CHARGED DISLOCATION LINES AND A TWO-DIMENSIONAL ELECTRON GAS: LIMITS AND SCALING

Student: For GaN on silicon I have the rate for charged vertical dislocations:

1/τ = [N m e²ρ²/(4πħ³ε²kF⁴)] I(s), I(s) = ∫₀¹ du/[(u+s)²√(1−u²)], s = qTF/(2kF).

Seven symbols and an integral. Which of them matter?

Lecturer: First the premises. N is the areal density of straight, infinitely long lines normal to the gas, at uncorrelated positions. Each carries a charge ρ per length. The gas is a sheet of zero thickness with areal density n, one parabolic band of mass m and two spin states, at zero temperature, so kF = √(2πn). The permittivity ε is isotropic and the same on both sides. I use SI units, with e and ρ as magnitudes. Scattering is elastic and taken to lowest order in the potential.

Student: And where does the potential come from?

Lecturer: A bare line gives the potential energy eρ/(εq²) in the plane. The sheet has density of states m/(πħ²), and its static response is constant up to q = 2kF, the largest transfer on the Fermi circle. Its induced charge divides the bare potential by 1 + qTF/q, so

V(q) = eρ/[εq(q+qTF)], qTF = me²/(2πεħ²).

The golden rule, weighted by the loss of forward momentum, is

1/τ = [Nm/(2πħ³)] ∫₀^{2π} dθ V(q)²(1−cos θ), q = 2kF sin(θ/2).

With u = sin(θ/2), the weight is 2u² and the full circle gives 4∫₀¹ du/√(1−u²). The u² cancels the 1/u² in V², and your formula follows.

DIMENSIONAL ANALYSIS

Student: Could dimensions have given me that without the integral?

Lecturer: Part of it. The quantities 1/τ, N, ρ, e, ε, m, ħ and kF involve mass, length, time and charge. Eight minus four leaves four groups: m/(ħkF²τ), N/kF², η = ρ/(ekF), and s = me²/(4πεħ²kF). Uncorrelated lines make the rate linear in N, and lowest order makes it quadratic in ρ. Hence

m/(ħkF²τ) = (N/kF²) η² g(s).

Dimensions stop there. The integral supplies g(s) = 4πs²I(s).

Student: So s is the one nontrivial variable.

Lecturer: Yes, and the definition of s absorbs most of the prefactor:

1/τ = [Nρ²/(ħεkF³)] G(s), G(s) = sI(s).

The mobility is μ = eτ/m. Within this formula μ ∝ 1/N and μ ∝ 1/ρ² at any size of N and ρ, so those two have no crossover. Their limits come from the premises. The other parameters, n, m and ε, act through s as well.

WEAK SCREENING: SMALL s

Student: For small s I would set qTF = 0 and be done.

Lecturer: Then the integral diverges at u = 0. Small angles, with u of order s, supply the leading term, so screening must stay. Let us get the closed form. Define J(s) = ∫₀¹ du/[(u+s)√(1−u²)], so that I = −dJ/ds. Put u = cos φ and w = tan(φ/2):

J = 2∫₀¹ dw/[(1+s) − (1−s)w²] = arcosh(1/s)/√(1−s²), for s < 1.

Differentiation gives

I(s) = 1/[s(1−s²)] − s arcosh(1/s)/(1−s²)^{3/2}, for s < 1.

With L = ln(2/s) and arcosh(1/s) = L − s²/4 + …, this expands to

G = 1 − s²(L−1) − s⁴(3L/2 − 5/4) + …

The limit is therefore

1/τ → Nρ²/(ħεkF³), μ → μw = eħεkF³/(mNρ²),

and the first correction is μ = μw[1 + s²(L−1) + …].

Student: The limiting rate contains no mass. That looks wrong, since the density of final states is proportional to m.

Lecturer: It is, and qTF is proportional to m too. The integral contributes 1/s = 2kF/qTF, which cancels that factor. The mobility keeps one 1/m from μ = eτ/m.

Student: At s = 2/e, with e now the base of logarithms, L = 1 and the first correction vanishes. Is the limit law perfect there?

Lecturer: No. The closed form gives G = 0.744 at that point. One vanishing term does not make the whole remainder vanish.

STRONG SCREENING: LARGE s

Lecturer: Now expand 1/(u+s)² in u/s. The averages needed are ∫du/√(1−u²) = π/2, ∫u du/√(1−u²) = 1 and ∫u² du/√(1−u²) = π/4, each from 0 to 1. So

I = [π/(2s²)] [1 − 4/(πs) + 3/(2s²) − …].

Inserting the leading term and kF² = 2πn,

1/τ → πħNρ²/(me²n), μ → μs = e³n/(πħNρ²),

with μ = μs[1 + 4/(πs) + …].

Student: Now the permittivity has disappeared. Surely a more polarisable crystal weakens the line?

Lecturer: It weakens the bare line and the screening charge alike. For q much smaller than qTF, V(q) → eρ/(εq qTF) = 2πħ²ρ/(meq), and ε has cancelled. The mass cancels one step later, in μ.

Student: Then let me collect the powers of μ, with the other parameters held fixed.

Density: μ ∝ n at small n, μ ∝ n^{3/2} at large n.
Mass: μ ∝ 1/m at small m, independent of m at large m.
Permittivity: independent of ε at small ε, μ ∝ ε at large ε.

Lecturer: Correct. Small n, large m and small ε all mean large s.

WHERE THE CROSSOVERS LIE

Student: Is the crossover at s = 1?

Lecturer: Let the two limit laws decide. They give G = 1 and G = π/(2s), which meet at s = π/2. Solving for one parameter at a time:

n× = qTF²/(2π³)
m× = 2π²εħ²kF/e²
ε× = me²/(2π²ħ²kF)

In these terms s equals (π/2)√(n×/n), (π/2)(m/m×) or (π/2)(ε×/ε). On the strong-screening side the relative correction 4/(πs) to μ becomes (8/π²)√(n/n×), (8/π²)(m×/m) or (8/π²)(ε/ε×). On the weak side, put the same s into s²(L−1).

s = qTF/(2kF) is varied along the horizontal axis, and the curves show the scaled rate G = sI(s) with its two limit laws; no other parameter has to be fixed, since G depends on s alone. The full curve approaches G = 1 at small s and G = π/(2s) at large s. Between these limits it bends gradually and runs below both laws, with the widest gap around their meeting point at s = π/2.

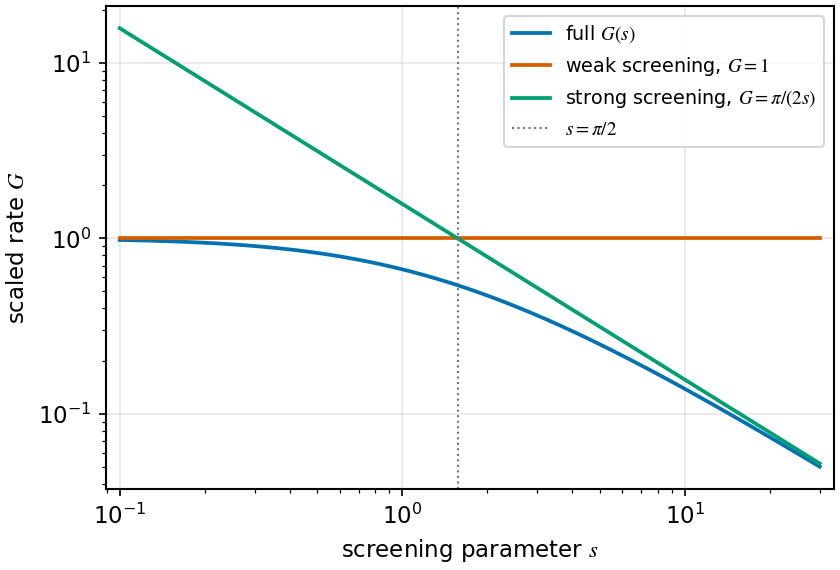

Student: And at the meeting point, is either law usable?

Lecturer: There the full rate is 0.541 times the value that both laws give. For a second marker, use the local slope

p(s) = −d ln I/d ln s = 2s ∫₀¹ du/[(u+s)³√(1−u²)] / I(s).

It tends to 1 at small s and to 2 at large s. Since μ ∝ kF⁴/I(s) with s ∝ 1/√n, the density exponent is 2 − p/2. The mass exponent is p − 2 and the permittivity exponent is 2 − p. The halfway slope p = 3/2 occurs at s = 1.43, where the density exponent is 5/4.

NUMBERS FOR GaN ON SILICON

Student: My wafer has N = 5 × 10⁹ cm⁻² and n = 10¹³ cm⁻².

Lecturer: For the relative permittivity take 10.4, the compiled value for wurtzite GaN along c at 300 K (Ioffe Institute), used here in all directions. Assume a mass of 0.2 free-electron masses and a line charge of one elementary charge per 20 nm. The results are therefore those of a model. They are:

kF = 0.793 nm⁻¹
qTF = 0.727 nm⁻¹
s = 0.458
I = 1.84
G = 0.842
τ = 1790 ps
μ = 1.57 × 10⁷ cm²/(V s)

Student: s is below the crossover, so I could have used the weak-screening law.

Lecturer: It would overstate the rate by 18.7 percent. The first correction brings G from 1 to 0.901, and the next brings it to 0.858, against the full 0.842. The local slope is p = 1.21, so near your density μ varies as n to the power 1.40, as m to the power −0.792 and as ε to the power 0.792.

Student: How far away is the crossover?

Lecturer: Change one parameter and keep the others. It lies at n× = 8.52 × 10¹¹ cm⁻², at a mass of 0.685 free-electron masses, or at a relative permittivity of 3.04. The halfway slope in density lies at 1.02 × 10¹² cm⁻².

Student: Show me the change of regime in mobilities.

Lecturer: Here are three densities with the same lines. All mobilities are in cm²/(V s).

n = 10¹² cm⁻²: s = 1.45, full μ = 7.44 × 10⁵, weak law 4.19 × 10⁵, strong law 3.87 × 10⁵.

n = 10¹³ cm⁻²: s = 0.458, full μ = 1.57 × 10⁷, weak law 1.33 × 10⁷, strong law 3.87 × 10⁶.

n = 10¹⁴ cm⁻²: s = 0.145, full μ = 4.35 × 10⁸, weak law 4.19 × 10⁸, strong law 3.87 × 10⁷.

In each line both limit laws lie below the full mobility.

HOW LARGE MAY THE LINE CHARGE BE?

Student: Your line is feebly charged. Suppose I put one charge every 0.5 nm, also assumed. Since μ ∝ 1/ρ², I just divide by 1600.

Lecturer: Check the lowest-order premise before you divide. Far from the line, V(q) → 2πħ²ρ/(meq) corresponds to V(r) = C/r, with C = ħ²ρ/(me). An electron passing at distance d with speed vF = ħkF/m receives the sideways kick

Δp = (C/vF) ∫ d dx/(d²+x²)^{3/2} = 2C/(vF d),

where x runs along the whole straight path. Compare this with ħ/d, the momentum spread of a wave confined to a width d:

Δp d/ħ = 2C/(ħvF) = 2ρ/(ekF) = 2η.

The distance has dropped out. Lowest order requires this ratio to be small, since it measures the phase that the tail imprints across the width d.

Student: So the group η from the dimensional analysis was the test all along.

Lecturer: Yes. For the line I assumed, 2η = 0.126. For yours it is 5.05, which exceeds one, so the premise behind μ ∝ 1/ρ² is lost and the division is not justified.

Student: Does lowering n have the same effect?

Lecturer: At fixed ρ, η grows as 1/√n. At the lowest density listed above, 2η is already 0.399. To reach the strong-screening limit through n while keeping the premise, start from a small η and let ρ fall as √n. Then η keeps its small value while s grows.

Student: And the limit on N?

Lecturer: The rate is used in a Boltzmann description, which takes kFℓ much larger than one, with ℓ = vFτ. The scaling form gives

1/(kFℓ) = 4π (N/kF²) η² s²I(s).

For your wafer and my assumed line charge, kFℓ = 6.51 × 10⁵. At fixed n and ρ it falls as 1/N, so the condition on kFℓ bounds N from above.